# Cooperative resonance fluorescence: exact steady state and transition

Under the premises below, a row of $N$ transmons driven through a waveguide acts as one damped spin of length $S=N/2$. We derive its steady state for every $N$, the transition of that state at the drive strength $\Omega_c=N\Gamma/2$ as $N\to\infty$, and the oscillating modes above the transition.

## Premises and conventions

1. Each transmon is a two-level system of frequency $f_0$. It loses energy at the rate $\Gamma$ into an infinite, lossless, dispersionless waveguide, half in each direction, and has no other decay or dephasing.
2. The Born, Markov and rotating-wave approximations are made, and the travel time along the row is set to zero. Two transmons a distance $d$ apart then share a correlated decay rate $\Gamma\cos\beta d$ and an exchange coupling $\tfrac12\Gamma\sin\beta d$, where $\beta$ is the wave number at $f_0$.
3. Neighbours are one wavelength apart.
4. A resonant coherent tone of photon flux $\Phi>0$ enters from one side, and the field is otherwise in vacuum. The transmons start in their ground state.

By premise 3 every $\beta d$ is a multiple of $2\pi$. The exchange vanishes, all correlated decay rates equal $\Gamma$, and all transmons see the same drive phase. Let $S_x,S_y,S_z$ be the sums of the individual spin-1/2 operators and $S_\pm=S_x\pm iS_y$, so that $[S_+,S_-]=2S_z$. In the frame rotating with the drive, and with $\hbar=1$,

$$\dot\rho=\mathcal L\rho=-i\Omega[S_x,\rho]+\Gamma\,\mathcal D[S_-]\rho,\qquad \mathcal D[L]\rho=L\rho L^\dagger-\tfrac12\{L^\dagger L,\rho\}.\tag{1}$$

Each direction couples with amplitude $\sqrt{\Gamma/2}$. The drive Hamiltonian is therefore $\sqrt{\Gamma\Phi/2}\,(S_++S_-)$, and the input–output relation gives the transmitted amplitude $b$ to be used in normally ordered averages:

$$\Omega=\sqrt{2\Gamma\Phi},\qquad b=\sqrt\Phi-i\sqrt{\Gamma/2}\,S_-.\tag{2}$$

Equation (1) conserves the total spin, and the ground state has $S=N/2$. We work in that multiplet, with states $|j\rangle$ of $j=0,\dots,N$ excitations:

$$S_z|j\rangle=(j-N/2)|j\rangle,\qquad S_+|j\rangle=\sqrt{(j+1)(N-j)}\,|j+1\rangle .$$

We abbreviate $g=\Omega/\Gamma$, $\Omega_c=N\Gamma/2$ and $r=\Omega/\Omega_c=g/S$.

## Step 1: absorb the drive into the jump operator

Expanding the dissipator for a complex constant $c$ gives

$$\mathcal D[S_-+c]\rho=\mathcal D[S_-]\rho+\tfrac12[c^*S_--cS_+,\rho].$$

For $c=ig$ the last term is $-ig[S_x,\rho]$, which is the drive term of (1) divided by $\Gamma$. Hence

$$\mathcal L=\Gamma\,\mathcal D[J],\qquad J=S_-+ig .$$

The matrix $J$ is triangular with all diagonal entries $ig\ne0$, so it is invertible. Take $X=J^{-1}(J^\dagger)^{-1}=(J^\dagger J)^{-1}$. Then $JXJ^\dagger=1$ and $J^\dagger JX=XJ^\dagger J=1$, so $\mathcal D[J]X=0$. Since $X$ is positive definite, it can be normalised to a state:

$$\boxed{\rho_{ss}=\frac1Z\left(S_-+\frac{i\Omega}{\Gamma}\right)^{-1}\left(S_+-\frac{i\Omega}{\Gamma}\right)^{-1}},\qquad Z=\operatorname{tr}(J^\dagger J)^{-1}.\tag{3}$$

## Step 2: every state relaxes to it

Observables evolve with the adjoint generator

$$\mathcal L^\dagger A=\tfrac{\Gamma}{2}\left(J^\dagger[A,J]+[J^\dagger,A]J\right).\tag{4}$$

It has the same spectrum as $\mathcal L$, because preservation of Hermiticity makes the spectrum symmetric under complex conjugation. Multiplying out shows that

$$\mathcal L^\dagger(A^\dagger A)-(\mathcal L^\dagger A)^\dagger A-A^\dagger\mathcal L^\dagger A=\Gamma\,[A,J]^\dagger[A,J].$$

Let $\mathcal L^\dagger A=\lambda A$ with $A\neq0$, and average this identity in $\rho_{ss}$. The first term drops out by stationarity, leaving

$$-2\operatorname{Re}\lambda\,\langle A^\dagger A\rangle=\Gamma\,\langle[A,J]^\dagger[A,J]\rangle .$$

As $\rho_{ss}$ is positive definite, $\operatorname{Re}\lambda\le0$, and equality requires $[A,S_-]=0$. In that case (4) gives $[S_+,A]=(2\lambda/\Gamma)AJ^{-1}$, which also commutes with $S_-$. The Jacobi identity then yields $0=[S_-,[S_+,A]]=-2[S_z,A]$. So $A$ is diagonal, and a diagonal matrix commuting with $S_-$ is a multiple of the identity, with $\lambda=0$.

A Jordan block at zero would make density matrices grow without bound, so the zero eigenvalue is simple. All other eigenvalues have negative real part. At finite $N$, every state of the multiplet therefore converges to (3).

## Step 3: inversion and transmittance at finite N

Because $S_-^{N+1}=0$, the geometric series for the inverse terminates:

$$J^{-1}=\frac1{ig}\sum_{k=0}^N\left(\frac{iS_-}{g}\right)^k .$$

A diagonal element of (3) needs equal powers of $S_-$ and $S_+$. Applying $S_+$ to $|j\rangle$ $k$ times gives

$$\langle j|\rho_{ss}|j\rangle=\frac1{Zg^2}\sum_{k=0}^{N-j}\frac{(k!)^2}{g^{2k}}\binom{j+k}{k}\binom{N-j}{k}.$$

At fixed $k$, the Chu–Vandermonde identity sums the two binomials over $j=0,\dots,N-k$ to $\binom{N+k+1}{2k+1}$. Thus $Zg^2=\sum_kw_k$, with

$$w_k=\frac{(k!)^2}{g^{2k}}\binom{N+k+1}{2k+1},\qquad p_k=\frac{w_k}{\sum_{k'=0}^N w_{k'}}.\tag{5}$$

The product of binomials is symmetric under $j\to N-k-j$. Term $k$ thus has mean excitation number $(N-k)/2$ and contributes $-k/2$ to the inversion.

For the transmitted light, (2) can be written $b=-i\sqrt{\Gamma/2}\,J$. Equation (3) gives $\langle J^\dagger J\rangle=(N+1)/Z=g^2p_0$, since $w_0=N+1$. With $\Phi=\Gamma g^2/2$, the inversion and the power transmittance $T=\langle b^\dagger b\rangle/\Phi$ are

$$\langle S_z\rangle=-\frac12\sum_{k=0}^N k\,p_k,\qquad T=p_0 .\tag{6}$$

## Step 4: the transition

Let $N\to\infty$ at fixed $r$. From (5),

$$\frac{w_k}{w_{k-1}}=\frac{2k}{2k+1}\,\frac{(N+1)^2-k^2}{N^2r^2}.\tag{7}$$

Put $k=uN$ and sum the logarithms of these ratios. The factors $2k/(2k+1)$ contribute a term of order $\ln N$, and the rest is a Riemann sum:

$$\frac1N\ln\frac{w_k}{w_0}\to I(u)=\int_0^u\ln\frac{1-t^2}{r^2}\,dt .$$

The function $I$ is strictly concave. Its maximum lies at $u=\sqrt{1-r^2}$ for $r<1$ and at $u=0$ for $r\ge1$. Weights a finite distance in $u$ from the maximum are exponentially suppressed in $N$, so $k/N$ concentrates there. Equation (6) becomes

$$\boxed{\lim_{N\to\infty}\frac{\langle S_z\rangle}{N/2}=\begin{cases}-\sqrt{1-\Omega^2/\Omega_c^2},&\Omega<\Omega_c,\\ 0,&\Omega\ge\Omega_c.\end{cases}}\tag{8}$$

The inversion per transmon is continuous and vanishes as $(\Omega_c-\Omega)^{1/2}$. For $r<1$ the maximum of $I$ is positive, so $T=p_0$ tends to zero exponentially in $N$.

For $r>1$ the ratios (7) are bounded by $(1+1/N)^2/r^2$, which stays below 1 for large $N$. Dominated convergence lets us take the limit term by term. With $y=1/r$,

$$\frac1{p_0}\to F(y)=\sum_{k=0}^\infty\frac{(2k)!!}{(2k+1)!!}\,y^{2k}=\frac{\arcsin y}{y\sqrt{1-y^2}},$$

where we used the Taylor series of $\arcsin y/\sqrt{1-y^2}$. The mean of $k$ tends to $\tfrac12\,yF'/F$, so

$$T\to\frac{\sqrt{r^2-1}}{r^2\arcsin(1/r)},\qquad \langle S_z\rangle\to-\frac14\left[\frac1{\sqrt{r^2-1}\,\arcsin(1/r)}+\frac1{r^2-1}-1\right].\tag{9}$$

Above the transition the row transmits a finite fraction of the power, and the total inversion tends to a value independent of $N$.

## Step 5: the Liouvillian as a differential operator

To find the other eigenvalues, introduce the coherent states $|z\rangle=e^{zS_+}|0\rangle$, with $\langle z|z\rangle=\eta^N$ and $\eta=1+|z|^2$. The complex number $z$ is a stereographic coordinate on the Bloch sphere. Represent an operator $A$ by its symbol $a=\langle z|A|z\rangle/\eta^N$. The symbol determines $A$, because the coefficients of the polynomial $\langle z|A|z\rangle$ are nonzero multiples of its matrix elements.

Write $\partial=\partial/\partial z$ and $\bar\partial=\partial/\partial\bar z$. From $S_+|z\rangle=\partial|z\rangle$, $S_-|z\rangle=(Nz-z^2\partial)|z\rangle$ and their adjoints,

$$AS_+\mapsto(N\bar z/\eta+\partial)a,\qquad AS_-\mapsto(Nz/\eta-z^2\partial)a,$$

$$S_-A\mapsto(Nz/\eta+\bar\partial)a,\qquad S_+A\mapsto(N\bar z/\eta-\bar z^2\bar\partial)a .$$

Hence $[A,J]\mapsto-(z^2\partial+\bar\partial)a$ and $[J^\dagger,A]\mapsto-(\bar z^2\bar\partial+\partial)a$. Inserting these in (4), the denominators $\eta$ cancel, and for every $N$

$$\mathcal L^\dagger\mapsto v\,\partial+\bar v\,\bar\partial+\mathcal M,\qquad v=-\Omega_cz-\tfrac{i\Omega}{2}(1-z^2),\tag{10}$$

$$\mathcal M=\tfrac\Gamma2\left(z^2\partial^2+\bar z^2\bar\partial^2+2|z|^4\partial\bar\partial\right).$$

At fixed $r$ the drift $v$ is proportional to $N\Gamma$, while $\mathcal M$ does not contain $N$. We treat $\mathcal M$ as a perturbation, holding $r$ and the mode indices fixed as $N$ grows. The symbols span the spherical harmonics up to degree $N$, so in this limit we seek eigenfunctions regular on the whole sphere.

For $r<1$ the flow $\dot z=v$ has a fixed point at $z=-i(1-\sqrt{1-r^2})/r$. It attracts, because there $dv/dz=-\sqrt{\Omega_c^2-\Omega^2}$. Its inversion per unit spin, $(|z|^2-1)/(|z|^2+1)$, equals $-\sqrt{1-r^2}$, in agreement with (8).

For $r>1$ put $\sin\theta=1/r$ with $0<\theta<\pi/2$. Then $v=\tfrac{i\Omega}2(z-z_+)(z-z_-)$ with $z_\pm=\pm e^{\mp i\theta}$. In the coordinate

$$\zeta=\frac{z-z_+}{z-z_-}=e^{s+i\varphi}$$

the flow reads $\dot\zeta=\tfrac{i\Omega}{2}(z_+-z_-)\zeta=i\omega\zeta$, where

$$\omega=\Omega\cos\theta=\sqrt{\Omega^2-\Omega_c^2}.$$

All orbits are circles traversed at the same frequency, and the drift operator is $\omega\,\partial_\varphi$. Its eigenfunctions are $e^{in\varphi}\psi(s)$, with integer $n$ and arbitrary $\psi$, and its eigenvalues are $in\omega$.

## Step 6: damping of the oscillating modes

Each eigenvalue $in\omega$ is degenerate. First-order perturbation theory requires the part of $\mathcal M$ that preserves $n$, which is its average over $\varphi$. With $E=\zeta\,\partial/\partial\zeta$, the chain rule gives

$$P\equiv\partial=\frac{\zeta^{-1}-2+\zeta}{2\cos\theta}\,E,\qquad K\equiv z^2\partial=\frac{e^{-2i\theta}\zeta^{-1}+2+e^{2i\theta}\zeta}{2\cos\theta}\,E,$$

and $\mathcal M=\tfrac\Gamma2(KP+\bar K\bar P)+\Gamma K\bar K$. Using $E\zeta^{\pm1}=\zeta^{\pm1}(E\pm1)$ and keeping the terms independent of $\varphi$,

$$KP\to\frac{(2\cos2\theta-4)E^2-2i\sin2\theta\,E}{4\cos^2\theta},\qquad K\bar K\to\frac{(2\cosh2s+4)E\bar E}{4\cos^2\theta}.$$

On $e^{in\varphi}\psi(s)$ we have $E=\tfrac12(\partial_s+n)$ and $\bar E=\tfrac12(\partial_s-n)$. The averaged operator is therefore

$$\mathcal M_n=\frac{\Gamma}{8\cos^2\theta}\Big[(\cosh2s+\cos2\theta)(\partial_s^2-n^2)-n^2(4-2\cos2\theta)-2in\sin2\theta\Big].$$

Substitute $\xi=\tanh s$. Then $\partial_s^2-n^2=-(1-\xi^2)\Lambda_n$, where

$$\Lambda_n=-\partial_\xi(1-\xi^2)\partial_\xi+\frac{n^2}{1-\xi^2}$$

is the associated Legendre operator, with eigenvalues $l(l+1)$ for $l=|n|,|n|+1,\dots$ Since $(1-\xi^2)(\cosh2s+\cos2\theta)=2(r^2-1+\xi^2)/r^2$ and $\tan\theta=\Omega_c/\omega$,

$$\mathcal M_n=-\Gamma\,\frac{(r^2-1+\xi^2)\Lambda_n+n^2(r^2+2)}{4(r^2-1)}-in\,\frac{\Gamma\Omega_c}{2\omega}.$$

What remains is the Sturm–Liouville problem

$$(r^2-1+\xi^2)\,\Lambda_n\psi=\sigma_{nl}\,\psi,\tag{11}$$

with $\psi$ bounded at $\xi=\pm1$. It contains no $N$, and its weight $1/(r^2-1+\xi^2)$ is positive, so the $\sigma_{nl}$ are real. The weight lies between $1/r^2$ and $1/(r^2-1)$, and the min–max principle gives

$$(r^2-1)\,l(l+1)\le\sigma_{nl}\le r^2\,l(l+1).$$

Each further order of the perturbation series carries another factor $\Gamma/\omega\propto1/N$. The eigenvalues above the transition are thus

$$\boxed{\lambda_{nl}=in\left(\omega-\frac{\Gamma\Omega_c}{2\omega}\right)-\Gamma\kappa_{nl}+O(\Gamma/N)},\qquad \kappa_{nl}=\frac{\sigma_{nl}+n^2(r^2+2)}{4(r^2-1)}.\tag{12}$$

The mode $n=l=0$ is the steady state, and every other $\kappa_{nl}$ is positive and independent of $N$. Measured in units of $N\Gamma$, the real parts vanish as $1/N$, while the imaginary parts approach the multiples of $\sqrt{\Omega^2-\Omega_c^2}$. A finite row relaxes, as Step 2 requires, but a mode with $n\ne0$ completes a number of periods proportional to $N$ within its decay time.

## Numerical illustration

Take a model row with the assumed parameters $N$ = 20, $f_0$ = 6 GHz and $\Gamma/2\pi$ = 0.1 MHz. The travel time along the row, which the premises set to zero, is $(N-1)/f_0$ = 3.17 ns, or 0.040 of the collective decay time $1/(N\Gamma)$.

The critical drive is $\Omega_c/2\pi$ = 1 MHz. By (2) it corresponds to an incident power $hf_0N^2\Gamma/8$ = 1.25 × 10⁻¹⁶ W, with $h$ the Planck constant. The table compares the finite sums (6) with the limits (8) and (9).

| $\Omega/\Omega_c$ | $\langle S_z\rangle/S$, finite row | $\langle S_z\rangle/S$, limit | $T$, finite row | $T$, limit |
|---|---|---|---|---|
| 0.5 | −0.865 | −0.866 | 2.42 × 10⁻⁹ | 0 |
| 0.8 | −0.585 | −0.600 | 0.00368 | 0 |
| 1.2 | −0.0780 | 0 | 0.421 | 0.468 |
| 2 | −0.0123 | 0 | 0.809 | 0.827 |

At $r$ = 2 the total inversion of the row is −0.123, against the limit −0.109 from (9).

The inversion $\langle S_z\rangle/S$ is plotted against $r=\Omega/\Omega_c$, from the finite sum (6) for the model row of $N$ = 20 and for rows of 5 and 80 transmons, together with the limit (8). Every finite row passes smoothly through $\Omega_c$. As $N$ grows the rounded region narrows, and the curves approach the square-root law below the transition and zero above it.

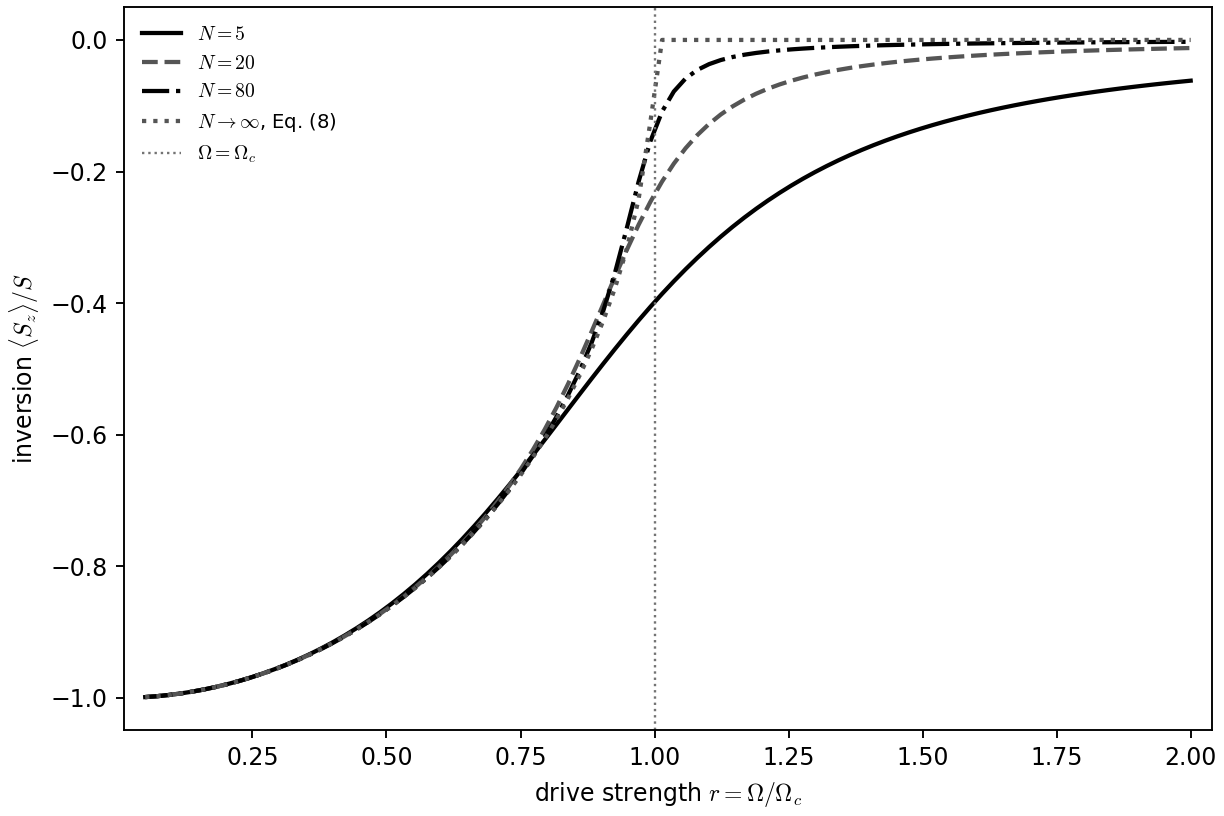

For the slowest mode with $n=1$ at this drive, expand the Sturm–Liouville problem in normalised associated Legendre functions. In that basis $\Lambda_1$ is diagonal, and $\xi$ connects $l-1$ with $l$ through the element $\sqrt{(l^2-1)/(4l^2-1)}$. The $\sigma_{1l}$ are the eigenvalues of the symmetric matrix $\Lambda_1^{1/2}(r^2-1+\xi^2)\Lambda_1^{1/2}$. Twelve basis functions give $\sigma_{11}$ = 6.37 and $\kappa_{11}$ = 1.03.

The leading frequency is $\omega/2\pi$ = 1.73 MHz. The first-order correction lowers it to 1.70 MHz and gives the mode a decay rate of $\Gamma\kappa_{11}/2\pi$ = 0.10 MHz.